# Margin comments on the pair-interaction window for bulk CuPt order

**On what is being summed.** The anions of GaAs$_{1-x}$Sb$_x$ occupy an fcc sublattice with cubic constant $a$. Put $s_i=+1$ for Sb and $-1$ for As, and count each pair once in $E=\sum J_{ij}s_is_j$, with $J_1$ for the 12 first neighbours and $J_2$ for the 6 second neighbours. A positive $J$ favours unlike pairs. With site averages $m_i$, of mean $m=2x-1$, the mean-field free energy is

$$F=\tfrac12\sum_{i,j}J_{ij}m_im_j+k_BT\sum_i f(m_i),$$

$$f(m)=\tfrac{1+m}{2}\ln\tfrac{1+m}{2}+\tfrac{1-m}{2}\ln\tfrac{1-m}{2}.$$

Since $f''(m)=1/(1-m^2)=1/[4x(1-x)]$, the random alloy loses stability against a wave $\mathbf k$ when

$$k_BT=-4x(1-x)\,J(\mathbf k),\qquad J(\mathbf k)=\sum_{\mathbf R}J_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}.$$

**On dimensional analysis.** For $J_2>0$ the two energies leave one ratio, $r=J_1/J_2$. The highest instability temperature therefore has the form

$$k_BT_{\max}=4x(1-x)\,J_2\,\varphi(r),\qquad \varphi=-\min_{\mathbf k}J(\mathbf k)/J_2 .$$

Composition enters as a prefactor common to all waves, so it cannot change which wave comes first.

**On why comparing a few special points is enough.** Let $c_i=\cos(k_ia/2)$, $S=\sum c_i^2$ and $e=c_1c_2+c_2c_3+c_3c_1$. The neighbour sum becomes

$$J(\mathbf k)=-6J_2+4J_2\,Q,\qquad Q=S+re.$$

The quadratic form $Q$ has eigenvalues $1+r$ (once) and $1-r/2$ (twice). It is positive definite when $-1<r<2$. Its minimum is then at $c_1=c_2=c_3=0$, which is the set of four L points. Hence

$$k_BT_L=24x(1-x)J_2,\qquad -J_2<J_1<2J_2,$$

against every wave in the zone. $J_1$ drops out because $e=0$ at L. If $J_2\le0$, then $J(L)\ge0$ and L has no instability at positive temperature.

**On large $|J_1|$.** On the cube $|c_i|\le1$, $e$ is linear in each $c_i$, so its extremes lie at corners: $-1\le e\le3$. Two rearrangements finish the problem:

- For $r<-1$, $Q=(S-e)+(r+1)e\ge3(r+1)$, because $S-e\ge0$. The bound is reached at $\Gamma$, the long-wave limit of clustering.
- For $r>2$, $Q=(c_1+c_2+c_3)^2+(r-2)e\ge2-r$. The bound is reached at W, where $(c_i)=(-1,0,1)$ up to order.

| Range, $J_2>0$ | First wave | $k_BT_{\max}/[4x(1-x)]$ |
|---|---|---|
| $J_1<-J_2$ | $\Gamma$ | $12\lvert J_1\rvert-6J_2$ |
| $-J_2<J_1<2J_2$ | L | $6J_2$ |
| $J_1>2J_2$ | W | $4J_1-2J_2$ |

For small $J_2/|J_1|$ the leading laws are thus $12|J_1|$ and $4J_1$, and both have the relative correction $-J_2/(2|J_1|)$. At fixed $J_1$, raising $J_2$ first lowers $T_{\max}$ and then raises it; the turning points are the window edges. X, with $J(X)=-4J_1+6J_2$, would overtake L at $J_1=3J_2$, after W has done so.

The highest instability temperature, in the reduced form $k_BT_{\max}/J_2$, is plotted against $r=J_1/J_2$ for $J_2>0$ at the fixed compositions $x=\tfrac12$ and $x$ = 0.2. Each curve has a flat L plateau between $r=-1$ and $r=2$, and rises on the $\Gamma$ side three times as steeply as on the W side. The change of composition rescales the whole curve but leaves both edges in place.

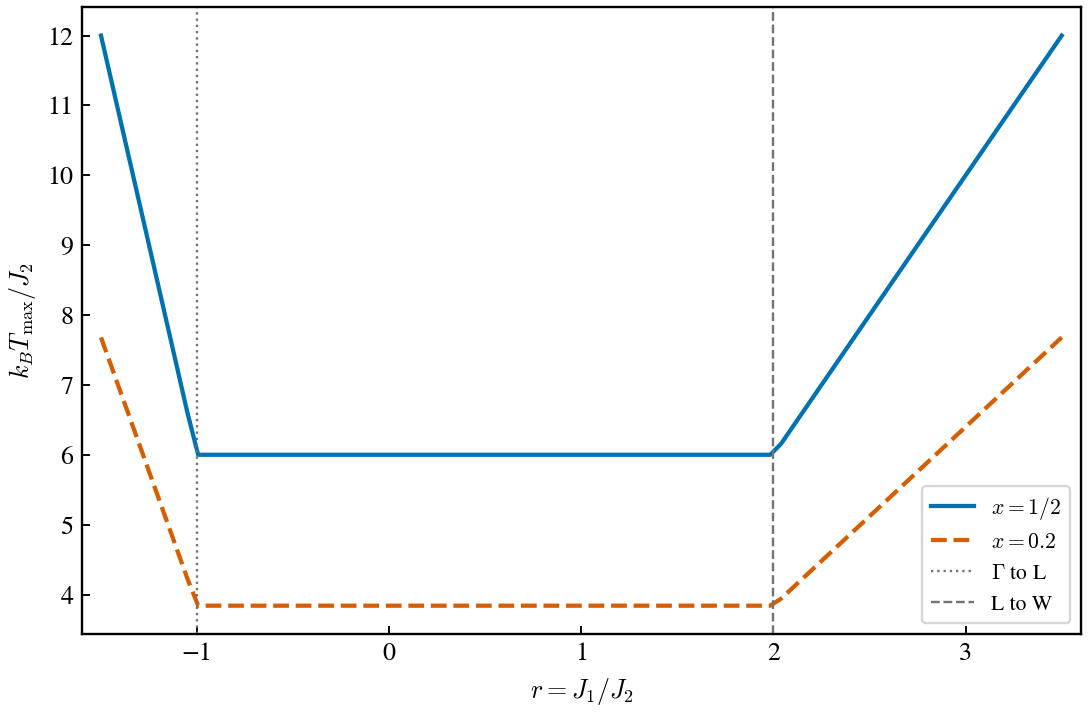

**On what softens at each edge.** Write $\mathbf k=\mathbf k_L+\mathbf q$, with $q_\parallel$ along the $\langle111\rangle$ axis of that L point. To second order,

$$J(\mathbf k)=-6J_2+J_2a^2\left[(1+r)q_\parallel^2+(1-\tfrac r2)q_\perp^2\right].$$

Above $T_L$, dividing by the distance from instability gives two correlation lengths:

$$\xi_\parallel^2=\frac{a^2(1+r)}{6}\frac{T_L}{T-T_L},\qquad \xi_\perp^2=\frac{a^2(1-r/2)}{6}\frac{T_L}{T-T_L}.$$

They are equal at $r=0$ and cross there. At $r=-1$ the whole line from L to $\Gamma$ is degenerate. At $r=2$ the surface $c_1+c_2+c_3=0$, which contains L and W, is degenerate.

**On composition.** For small $x$, $k_BT_L=24J_2x-24J_2x^2$. Near the middle, with $\delta=x-\tfrac12$, $k_BT_L=6J_2(1-4\delta^2)$. The dilute line meets the plateau value at $x=\tfrac14$, and by symmetry at $x=\tfrac34$.

**On instability versus equilibrium.** At $x=\tfrac12$ the two agree. There $f(m_i)\ge-\ln2+m_i^2/2$ and $J(\mathbf k)\ge-6J_2$, so no profile beats the random alloy for $T\ge T_L$.

Away from $x=\tfrac12$, an L wave of amplitude $\eta$ can also shift the local mean composition. Minimise $F-\mu\sum m_i$ over that shift at $T=T_L$. The term in $\eta^4$ per site is

$$\frac{J_2\,\eta^4}{2(1-m^2)^2}\left[1+3m^2-\frac{3m^2}{1+r}\right].$$

For $-1<r<-\tfrac14$ it turns negative when

$$m^2>m_t^2=\frac{1+r}{3|r|}.$$

A shifted, ordered state then already lies below the random alloy at $T_L$, and $T_L$ is a limit of metastability. Close to the clustering edge, $m_t^2\simeq\frac{1+r}{3}[1+(1+r)]$, so the composition range around $x=\tfrac12$ free of this effect closes as $\sqrt{1+r}$.

**On the amplitude below $T_L$.** At $x=\tfrac12$ put $m_i=\pm\eta$ and $t=T/T_L$. Minimising $F$ gives $\eta=\tanh(\eta/t)$, with the limits

$$\eta^2=3(1-t)-\tfrac{12}{5}(1-t)^2+\dots\quad(t\to1),$$

$$\eta\simeq1-2e^{-2/t}\quad(t\to0).$$

The leading law near $T_L$ would reach full order at $t=\tfrac23$, which marks the crossover.

**On the name CuPt.** One L wave gives alternating Sb-rich and As-rich (111) layers, the CuPt pattern. The fcc sublattice splits into four simple cubic ones, and at L each alternates in sign. One L wave sets their relative signs to $(+,-,-,-)$. The pattern $(+,+,+,+)$ is a sum of all four L waves with weights $(-\tfrac12,\tfrac12,\tfrac12,\tfrac12)$. Both patterns have the same site values $m\pm\eta$ and the same $J(L)$, hence the same $F$. The window therefore selects the L family; choosing CuPt within it requires a term beyond this mean-field pair model.

**On numbers.** Take a model GaAsSb anion sublattice with assumed couplings $J_2$ = 12 meV and $J_1$ = −9 meV, so $r$ = −0.750. The window runs from $J_1$ = −12 meV to 24 meV. Two further assumed values of $J_1$ show the regimes outside it, at $x=\tfrac12$:

| $J_1$ (meV) | First wave | $T_{\max}$ (K) |
|---|---|---|
| −15 | $\Gamma$ | 1250 |
| −9 | L | 836 |
| 30 | W | 1110 |

For the middle row:

- The clustering instability lies at 418 K, below $T_L$.
- At 850 K the correlation lengths are $\xi_\parallel$ = 1.55 $a$ and $\xi_\perp$ = 3.64 $a$.
- At 600 K the order amplitude is $\eta$ = 0.811.
- The metastability criterion is met for $x$ below 0.333 or above 0.667. At $x$ = 0.2 the formula gives $T_L$ = 535 K, which is therefore a limit of metastability.

These temperatures and lengths belong to the assumed couplings. At fixed $r$, multiplying both couplings by one factor multiplies every instability temperature by that factor and leaves the window in $r$ unchanged.